# Endpoint lag of a SiF₄ infrared cell on a pump exhaust

## Problem

A fluorine plasma removes an oxide film from a deposition chamber:

$$\mathrm{SiO_2 + 4F \rightarrow SiF_4 + O_2}$$

An infrared cell on the pump exhaust reads the SiF₄ absorbance. SiF₄ production is steady, then stops abruptly at $t=0$. The endpoint is called when the absorbance has fallen to a fraction $f$ of its steady value.

| Quantity | Value |
|---|---|
| Chamber volume $V$ | 0.060 m³ |
| Pumping speed $S$ at the chamber outlet, as volume per time at chamber conditions | 0.025 m³/s |
| Total exhaust flow $q_0$, pump purge included, stated at $T_0$, $p_0$ | 800 cm³/s |
| Reference state $T_0$, $p_0$ | 273.15 K, 101325 Pa |
| Line and cell state $T_L$, $p_L$ | 320 K, 100000 Pa |
| Line volume $V_L$, pump to cell | 2000 cm³ |
| Cell volume $V_c$ | 500 cm³ |
| Endpoint fraction $f$ | 0.05 |
| Steady decadic absorbance $A_0$ | 0.40 |
| Endpoint call, counted from plasma start | 95.0 s |

**Premises**

- Chamber well mixed; $S$ constant.
- No SiF₄ source after $t=0$, neither film nor walls.
- Pump adds neither delay nor mixing.
- Line in plug flow; $q_0$, $T_L$, $p_L$ constant; ideal gas.
- Before $t=0$, chamber, line and cell are all in steady state.
- Absorbance proportional to SiF₄ density in the cell, with zero baseline.

**Find**

(a) The lag from chamber washout and line delay, with the cell following its inlet instantly.

(b) The lag when the cell is itself a well-mixed volume.

(c) The time at which SiF₄ production stopped.

(d) The lag if the fraction $f$ is applied by mistake to the absorbed light fraction $1-\mathcal T$ instead of the absorbance, where $\mathcal T$ is the transmittance.

## Solution

### (a) Chamber and line

**Chamber balance.** Let $n$ be the SiF₄ number density in the chamber and $G$ the production rate in molecules per time:

$$V\frac{dn}{dt}=G-Sn$$

Steady production gives $n_0=G/S$. For $t>0$, $G=0$. Separate and integrate from $n_0$ to $fn_0$:

$$\int_{fn_0}^{n_0}\frac{dn}{n}=\frac{S}{V}\,t_f
\quad\Rightarrow\quad
t_f=\tau\ln\frac1f,\qquad \tau=\frac VS$$

Equivalently, $n(t)=n_0e^{-t/\tau}$.

**Line.** The SiF₄ flow $Sn$ enters the exhaust flow $q$, so its density there is $Sn/q$. With $S$ and $q$ constant, this density has the same relative decay as $n$. Plug flow shifts the decay by the transit time without changing its shape:

$$t_d=\frac{V_L}{q},\qquad q=q_0\,\frac{T_L}{T_0}\,\frac{p_0}{p_L}$$

Here $q$ is the volume flow at line conditions, while $S$ refers to chamber conditions. The lag is

$$\boxed{t_{\rm lag}=\frac VS\ln\frac1f+\frac{V_L}{q}}$$

**Numbers.**

- $\tau$ = (0.060 m³)/(0.025 m³/s) = 2.40 s
- $\tau\ln(1/f)$ = (2.40 s) × 3.00 = 7.19 s
- $q$ = (800 cm³/s) × (320 K/273.15 K) × (101325 Pa/100000 Pa) = 950 cm³/s
- $t_d$ = (2000 cm³)/(950 cm³/s) = 2.11 s

**Result (a):** $t_{\rm lag}$ = 9.30 s.

### (b) Cell as a second mixed volume

Let $y$ be the cell density divided by its steady value, and $s=t-t_d$ the time since the decay reached the cell. The cell balance is

$$V_c\frac{dy}{ds}=q\left(e^{-s/\tau}-y\right),\qquad y(0)=1$$

Set $x=s/\tau$, $\tau_c=V_c/q$ and $r=\tau_c/\tau$:

$$r\frac{dy}{dx}+y=e^{-x}$$

A particular solution is $e^{-x}/(1-r)$ for $r\neq1$; the homogeneous one is $e^{-x/r}$. The initial value fixes its coefficient:

$$y(x)=\frac{e^{-x}-r\,e^{-x/r}}{1-r}$$

Two consequences for $0<r<1$ and $x>0$:

- $\dfrac{dy}{dx}=-\dfrac{e^{-x}-e^{-x/r}}{1-r}<0$, so $y=f$ has one root $x_f$.
- $y-e^{-x}=\dfrac{r\,(e^{-x}-e^{-x/r})}{1-r}>0$, so the mixed cell crosses $f$ later than in (a).

Dropping the term $-r\,e^{-x/r}$ raises $y$ and gives an upper bound in closed form:

$$x_f<\ln\frac1f+\ln\frac1{1-r}$$

**Numbers.**

- $\tau_c$ = (500 cm³)/(950 cm³/s) = 0.527 s
- $r$ = (0.527 s)/(2.40 s) = 0.219
- Numerical root of $y=f$: $x_f$ = 3.243
- $t_{\rm lag}=t_d+\tau x_f$ = 2.11 s + (2.40 s) × 3.243 = 9.89 s
- The closed-form bound gives 9.89 s.

**Result (b):** $t_{\rm lag}$ = 9.89 s. Mixing in the cell adds 0.59 s to the result of (a).

### (c) Time of the production stop

Subtract the lag of (b) from the endpoint call:

$$t_{\rm stop}=t_{\rm call}-t_{\rm lag}$$

**Result (c):** $t_{\rm stop}$ = 95.0 s − 9.89 s = 85.1 s after plasma start.

If the plasma runs until the call, the last 9.89 s of plasma time fall after SiF₄ production has ended.

### (d) Threshold on the absorbed light fraction

Decadic absorbance means $\mathcal T=10^{-A}$, with $A=A_0y$. The mistaken criterion is

$$1-10^{-A_0y}=f\left(1-10^{-A_0}\right)$$

Solve for the density fraction at which it is met:

$$f^*=-\frac1{A_0}\log_{10}\!\left[1-f\left(1-10^{-A_0}\right)\right]$$

The function $1-10^{-A_0y}$ is concave in $y$ and zero at $y=0$. At $y=f$ it therefore still exceeds $f(1-10^{-A_0})$. Hence $f^*<f$, and the call comes later.

**Numbers.**

- $f^*$ = 0.0332, against $f$ = 0.05
- Root of $y=f^*$: $x$ = 3.654
- $t_{\rm lag}^*$ = 2.11 s + (2.40 s) × 3.654 = 10.87 s

**Result (d):** the lag becomes 10.87 s, which is 0.98 s longer than in (b). The fraction $f$ in the washout formula is a ratio of densities, so the signal must first be converted to absorbance.

The threshold $f$ is reached first by the chamber density, then by the density at the cell inlet, then by the density in the mixed cell, and last by the absorbed light fraction. Each quantity is plotted relative to its steady value against the time since SiF₄ production stopped, with $\tau$ = 2.40 s, $t_d$ = 2.11 s, $\tau_c$ = 0.527 s and $A_0$ = 0.40 held fixed.

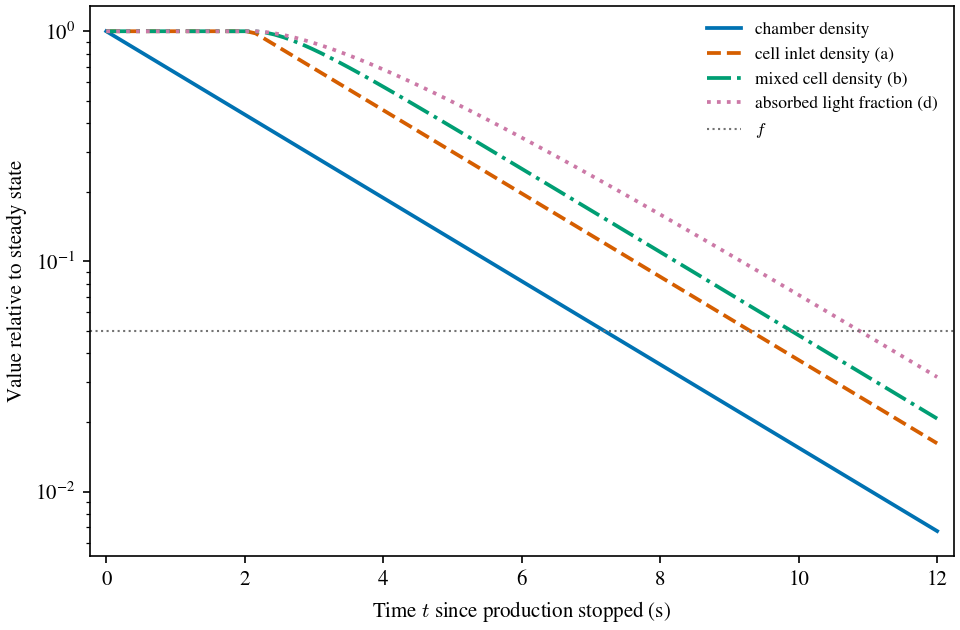

